# Solution key: strain-limited wetting of Au on W(110)

**Problem.** A gold film on W(110) is held flat by a long-range wetting energy and penalised by misfit strain. Find its equilibrium thickness beside large relaxed islands, the limits and crossovers in each parameter, and numbers at fixed effective Hamaker energy.

## (a) Premises and conventions

- The film is uniform, coherent and linearly elastic on a rigid substrate. An equibiaxial strain of magnitude $e$ represents the misfit. Volumes refer to the unstrained state.
- The thickness $h$ is continuous; atomic layering is not part of the model.
- The wetting energy per area is $A/[12\pi(h+d)^2]$. With this sign, $A>0$ favours a thicker film. The length $d\ge 0$ is a short-distance cut-off, and $A$ depends on neither $h$ nor $e$.
- The releasable strain energy density is $W=Me^2$.
- The reservoir's free energy per volume lies $g$ below that of relaxed bulk gold. Large relaxed islands have $g=0$, since their surface energy per added volume tends to zero. An undersaturated vapour has $g>0$.

## (b) Equilibrium thickness

Moving material from the reservoir into the film gives, up to a constant, the free energy per area

$$\Phi(h)=\frac{A}{12\pi(h+d)^2}+Uh,\qquad U=Me^2+g .$$

Its derivatives are

$$\Phi'=U-\frac{A}{6\pi(h+d)^3},\qquad \Phi''=\frac{A}{2\pi(h+d)^4}>0 .$$

For $U>0$ the convex function has one minimum:

$$h=\ell-d,\qquad \ell=\left(\frac{A}{6\pi U}\right)^{1/3}\quad\text{if }\ell>d,$$

and $h=0$ if $\ell\le d$. For $g=d=0$ this becomes

$$\boxed{h=H\equiv\left(\frac{A}{6\pi Me^2}\right)^{1/3}}$$

At fixed positive $A$ and $M$, $H\propto e^{-2/3}$. It is finite for every nonzero misfit and diverges as $e\to0$.

## (c) Dimensional analysis

For $g=d=0$ the inputs are $A$, an energy, and $Me^2$, an energy per volume. They form one length, so $h=C\,(A/Me^2)^{1/3}$. Dimensions fix the exponents; the minimum in (b) fixes $C=(6\pi)^{-1/3}$.

With $g$ and $d$ restored, two dimensionless groups appear:

$$\frac hH=\left(1+\frac{g}{Me^2}\right)^{-1/3}-\frac dH .$$

## (d) Regimes and leading corrections

Take $g>0$ and $d>0$, and define

$$L_g=\left(\frac{A}{6\pi g}\right)^{1/3},\qquad K=\frac{A}{6\pi d^3}.$$

**Strain and modulus.** Both enter through $W=Me^2$. Expanding $(1+y)^{-1/3}=1-y/3+\dots$ gives

$$W\ll g:\quad h= L_g\left(1-\frac{W}{3g}+\dots\right)-d,$$

$$W\gg g:\quad h= H\left(1-\frac{g}{3W}+\dots\right)-d .$$

The leading forms $L_g$ and $H$ meet at $W=g$, that is, at $e_g=\sqrt{g/M}$, where $\ell=2^{-1/3}L_g$. The film vanishes at $U=K$, or

$$e_d=\sqrt{\frac{K-g}{M}}\qquad (K>g).$$

Just below this edge, differentiation of $\ell$ gives

$$h\simeq\frac{2dMe_d}{3K}(e_d-e).$$

A strain interval between the two crossovers exists if $K>2g$. At fixed $e$, the corresponding moduli are $M_g=g/e^2$ and $M_d=(K-g)/e^2$.

**Reservoir offset.** $W$ and $g$ enter $U$ symmetrically. The two expansions therefore also give the small-$g$ and large-$g$ limits, with crossover at $g=W$ and film loss at $g=K-W$.

**Hamaker energy.** With $A_d=6\pi Ud^3$,

$$h=d\left[\left(\frac{A}{A_d}\right)^{1/3}-1\right]\quad(A>A_d).$$

Just above $A_d$, $h\simeq d(A/A_d-1)/3$. For $A\gg A_d$, $h=\ell[1-(A_d/A)^{1/3}]$, so the cut-off supplies the correction to the $A^{1/3}$ law.

**Cut-off.** The relation $h=\ell-d$ is linear in $d$. The small-$d$ limit is $\ell$, and the film vanishes at $d=\ell$.

**Local exponent.** Differentiating $h=\ell-d$ yields

$$p\equiv-\frac{d\ln h}{d\ln e}=\frac23\,\frac{W}{W+g}\,\frac{\ell}{h}.$$

For $d=0$ the last factor is 1, and $p$ falls as $g$ rises. At fixed $W$ and $g$, $p$ rises with $d$ through $\ell/h=\ell/(\ell-d)$. For $g=d=0$, $p=2/3$.

## (e) Modulus of the gold film

Assume a (111) film plane. Let $\varepsilon_n$ be the normal strain, $q=\varepsilon_n-e$ and $B=C_{11}+2C_{12}$. Threefold symmetry excludes out-of-plane shear. In cubic axes each normal strain is $e+q/3$ and each engineering shear is $2q/3$, so the energy density is

$$w=\frac32B\left(e+\frac q3\right)^2+\frac23C_{44}q^2 .$$

The free surface sets $\partial w/\partial q=0$, hence $q=-3Be/(B+4C_{44})$ and

$$w=Me^2,\qquad M=\frac{6BC_{44}}{B+4C_{44}} .$$

The compiled room-temperature values listed by Blaschke are $C_{11}=$ 192.44 GPa, $C_{12}=$ 162.98 GPa and $C_{44}=$ 42 GPa. They give $M=$ 190 GPa.

## (f) Numbers

The model uses an assumed $A=$ 1 eV, an assumed cut-off $d=$ 0.2 nm and an assumed offset $g=$ 0.1 MPa. The strains in the table are also assumed. The resulting thicknesses belong to this model.

At $e=$ 1 %, coexistence with large relaxed islands and $d=0$ gives $H=$ 0.764 nm. Restoring $g$ and $d$ gives $h=$ 0.563 nm.

The strain crossovers are $e_g=$ 0.0725 % and $e_d=$ 7.47 %. The zero-strain thickness is $L_g-d=$ 4.20 nm.

The one-term column uses the $W\ll g$ expansion in the first row and the $W\gg g$ expansion in the others.

| $e$ (%) | $H$ (nm) | $h$ (nm) | one-term $h$ (nm) | $p$ |
|---|---|---|---|---|
| 0.02 | 10.4 | 4.09 | 4.09 | 0.0495 |
| 0.1 | 3.55 | 2.88 | 2.73 | 0.467 |
| 1 | 0.764 | 0.563 | 0.563 | 0.899 |
| 5 | 0.261 | 0.0614 | 0.0614 | 2.84 |

At $e=$ 1 %, varying one other parameter at a time gives these boundaries:

| Parameter | Crossover $W=g$ | Film vanishes |
|---|---|---|
| $M$ | 1 GPa | 1.06 × 10⁴ GPa |
| $g$ | 19.0 MPa | 1040 MPa |
| $A$ | none | 0.0180 eV |
| $d$ | none | 0.763 nm |

## (g) Where the divergence lies

For $g>0$, the thickness stays finite at zero misfit and equals $L_g-d$ when $L_g>d$. For $g=0$, it diverges as $e\to0$. For a supersaturated reservoir, $g<0$, the condition $U>0$ requires $e>\sqrt{|g|/M}$, and $\ell$ diverges as $e$ falls to that nonzero value. Divergence at zero misfit therefore belongs to coexistence with large relaxed islands, $g=0$.

Towards small strain $H$ keeps rising as $e^{-2/3}$, while $\ell$ and $h$ level off below the crossover $e_g$. Towards large strain $\ell$ merges with $H$, but the cut-off makes $h$ drop ever more steeply. The thicknesses are plotted against misfit strain for $A=$ 1 eV and $M=$ 190 GPa, with $g=$ 0.1 MPa and $d=$ 0.2 nm where these are not zero.

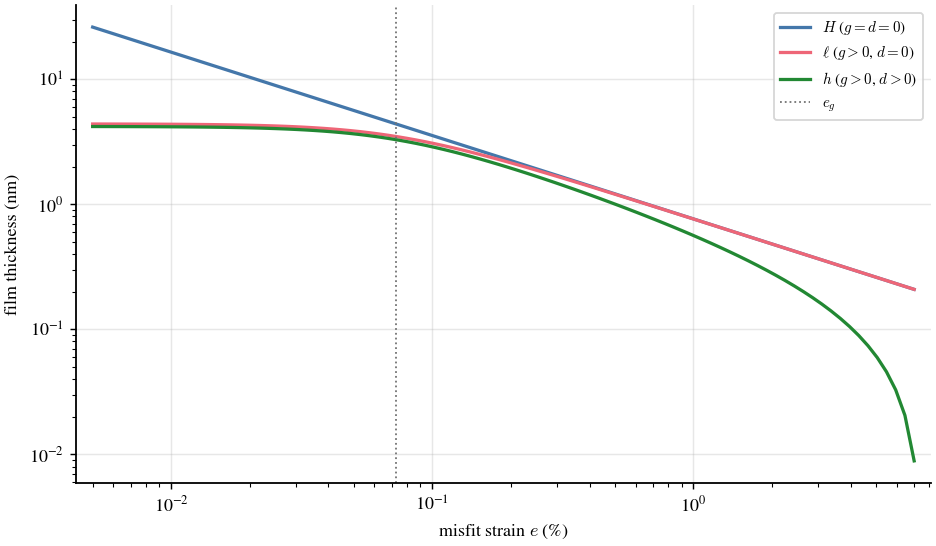

